Critical cluster size for a directly amorphised pocket

A cluster ion breaks up at a surface, and each of its n atoms starts a collision cascade. If the cascades lie on top of one another, their energy densities add. The task is to find the cluster size at which the sum first exceeds an amorphisation threshold, and the volume in which it does so.

PREMISES AND CONVENTIONS

1. Each atom deposits the energy E1 in atomic motion. Its cascade is described by a smooth, spherical Gaussian energy density. The width s is the standard deviation along each Cartesian axis.
2. The target is homogeneous and fills all space, so the whole of E1 is deposited inside it.
3. The n cascades have the same centre and develop together. Their densities add before any energy flows away.
4. A point is amorphised directly if the summed energy density there exceeds a critical value ec, an energy per unit volume. Otherwise it is not.
5. E1, s and ec do not depend on n. Clusters of different size are thus compared at equal energy per atom.

The distance from the common centre is r, and ln is the natural logarithm. The number n is an integer for a real cluster, but the formulas may be read with n as a continuous variable.

STEP 1. NORMALISE ONE CASCADE

Write the density of one cascade as

e1(r) = A exp(−r²/(2s²)).

Pause and predict: which condition fixes A, and which power of s will it contain?

The condition is that the density integrates to E1 over all space. Since r² = x² + y² + z², the exponential factorises into three one-dimensional Gaussians, each with the integral

∫ exp(−x²/(2s²)) dx = (2π)^(1/2) s, taken from −∞ to ∞.

The product of the three is (2π)^(3/2) s³. Hence A (2π)^(3/2) s³ = E1, and

e1(r) = E1 / [(2π)^(3/2) s³] · exp(−r²/(2s²)).

The amplitude goes as 1/s³, as an energy divided by a volume must.

STEP 2. ADD THE n CASCADES

By premise 3 the centres coincide, so every cascade contributes the same function of r:

e(r) = n E1 / [(2π)^(3/2) s³] · exp(−r²/(2s²)).

The shape is that of one cascade, and the height is n times as large.

STEP 3. FIND THE CRITICAL SIZE

Pause and predict: at which point does the density first reach ec as n grows?

The exponential is largest at r = 0 and falls steadily with r. The centre is therefore the first point to reach the threshold. Its density is

e(0) = n E1 / [(2π)^(3/2) s³].

Setting e(0) = ec and solving for n gives the critical size

nc = (2π)^(3/2) s³ ec / E1.

With this definition the summed density takes a compact form:

e(r)/ec = (n/nc) exp(−r²/(2s²)).

If n < nc, the right side is below 1 everywhere. If n = nc, it equals 1 at the centre and is smaller elsewhere, so no point exceeds the threshold. In both cases the amorphised volume is zero.

STEP 4. FIND THE POCKET RADIUS

Now let n > nc. The condition e(r) > ec reads

exp(−r²/(2s²)) > nc/n.

Pause and predict: take the logarithm of both sides. What happens to the inequality when the minus sign is removed?

The logarithm is an increasing function, so it keeps the direction:

−r²/(2s²) > −ln(n/nc).

Multiplication by −2s² reverses it:

r² < 2s² ln(n/nc).

Because n > nc, the logarithm is positive and the right side is the square of a real radius:

Rp = s [2 ln(n/nc)]^(1/2).

The amorphised region is the ball r < Rp.

STEP 5. FIND THE POCKET VOLUME

The volume of the ball is (4π/3) Rp³. Inserting Rp gives the result:

V(n) = (4π s³/3) [2 ln(n/nc)]^(3/2) for n > nc,
V(n) = 0 for n ≤ nc,
with nc = (2π)^(3/2) s³ ec / E1.

For an integer cluster size, the smallest cluster that leaves a pocket is the first integer greater than nc.

STEP 6. SEE HOW THE POCKET OPENS

Pause and predict: does V jump to a finite value just above nc, or does it grow from zero?

Put n = nc(1 + z) with small positive z. Since ln(1 + z)/z tends to 1 as z tends to 0, the leading behaviour is

V ≈ (4π s³/3) (2z)^(3/2), with z = (n − nc)/nc.

The volume grows continuously from zero, with the power 3/2 of the excess over the critical size.

STEP 7. FIND THE BEST VOLUME PER ATOM

Pause and predict: at fixed s, does each added atom keep raising the amorphised volume per atom?

Let y = n/nc. For y > 1,

V/n = [4π s³/(3 nc)] g(y), with g(y) = (2 ln y)^(3/2) / y.

The product rule gives

dg/dy = (2 ln y)^(1/2) (3 − 2 ln y) / y².

This is positive for 1 < y < exp(3/2) and negative beyond. The volume per atom therefore rises to a maximum at

n = nc exp(3/2)

and then falls. Past this size, the added energy goes mostly into raising a density that is already above the threshold, while the radius grows as the square root of a logarithm.

At the maximum, g = 3^(3/2) exp(−3/2). The definition of nc gives s³/nc = E1/[(2π)^(3/2) ec], and the width cancels:

(V/n)max = (6/π)^(1/2) exp(−3/2) · E1/ec = 0.308 E1/ec.

The volume n E1/ec is what the deposited energy would fill if it were spread evenly at the density ec. A Gaussian pocket thus reaches at most the fraction 0.308 of that volume, whatever the width.

NUMERICAL ILLUSTRATION: As₄⁺ INTO A MODEL OF GERMANIUM

The cluster has n = 4 arsenic atoms with 1000 eV each. The other parameters are assumed, so the results belong to the model and are not measured properties of germanium:

- assumed share of each atom's energy deposited in atomic motion: η = 0.8
- assumed cascade width: s = 1.5 nm
- assumed critical energy density: ec = 40 eV/nm³

The deposited energy per atom is E1 = η × 1000 eV = 800 eV.

First, the critical size:

nc = (2π)^(3/2) s³ ec / E1 = 2.66.

Pause and predict: which of As₁, As₂, As₃ and As₄ leave a pocket at this energy per atom?

The value of nc lies between 2 and 3. One or two atoms leave no pocket, while three or four do. Four arsenic cascades taken singly would amorphise nothing directly, since each has n = 1 < nc. The pocket comes from their overlap.

Step 4 is illustrated by the summed density e(r)/ec, plotted against r for one to four atoms with E1 = 800 eV, s = 1.5 nm and ec = 40 eV/nm³ held fixed. The curves for n = 1 and n = 2 stay below the threshold everywhere, while those for n = 3 and n = 4 exceed it around the centre. Each of these two crosses the threshold at its pocket radius Rp, which is larger for n = 4.

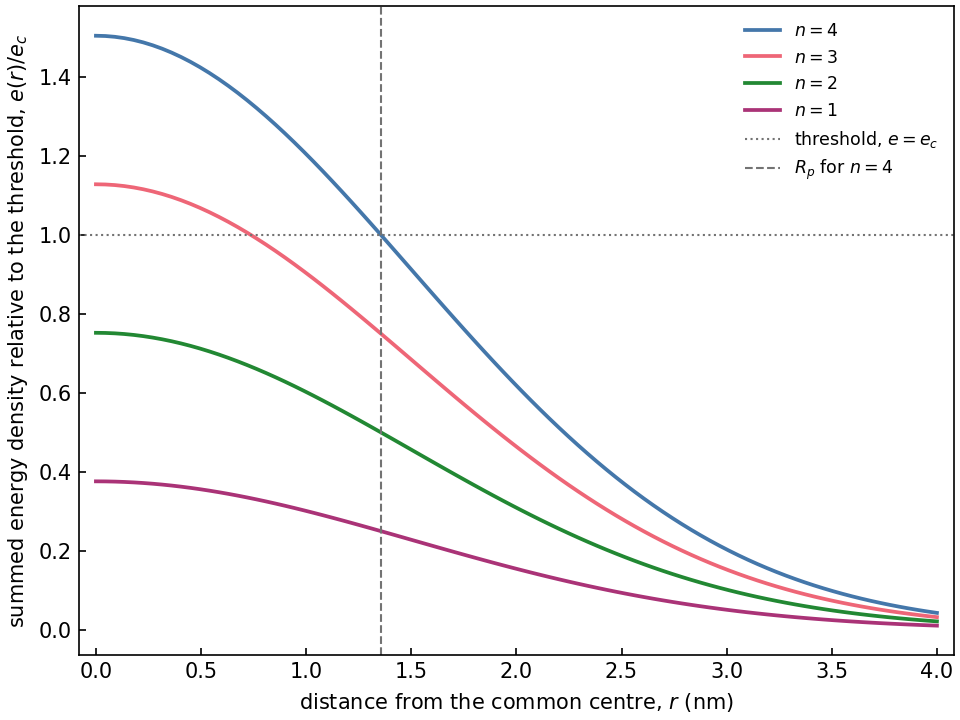

Next, the radius and the volume for As₄⁺:

Rp = s [2 ln(n/nc)]^(1/2) = 1.36 nm,
V = (4π/3) Rp³ = 10.5 nm³.

The evenly spread volume n E1/ec is 80 nm³, so the pocket reaches the fraction 0.131 of it. This lies below the bound 0.308 from step 7.

Finally, test how the answer depends on the assumed width. Setting nc = n and solving for s gives the width at which the As₄⁺ pocket closes:

s_close = (n E1/ec)^(1/3) / (2π)^(1/2) = 1.72 nm.

With the other parameters unchanged, the model predicts a pocket for s below this value and none at or above it. For the assumed width of 1.5 nm, As₄⁺ leaves a directly amorphised pocket of 10.5 nm³.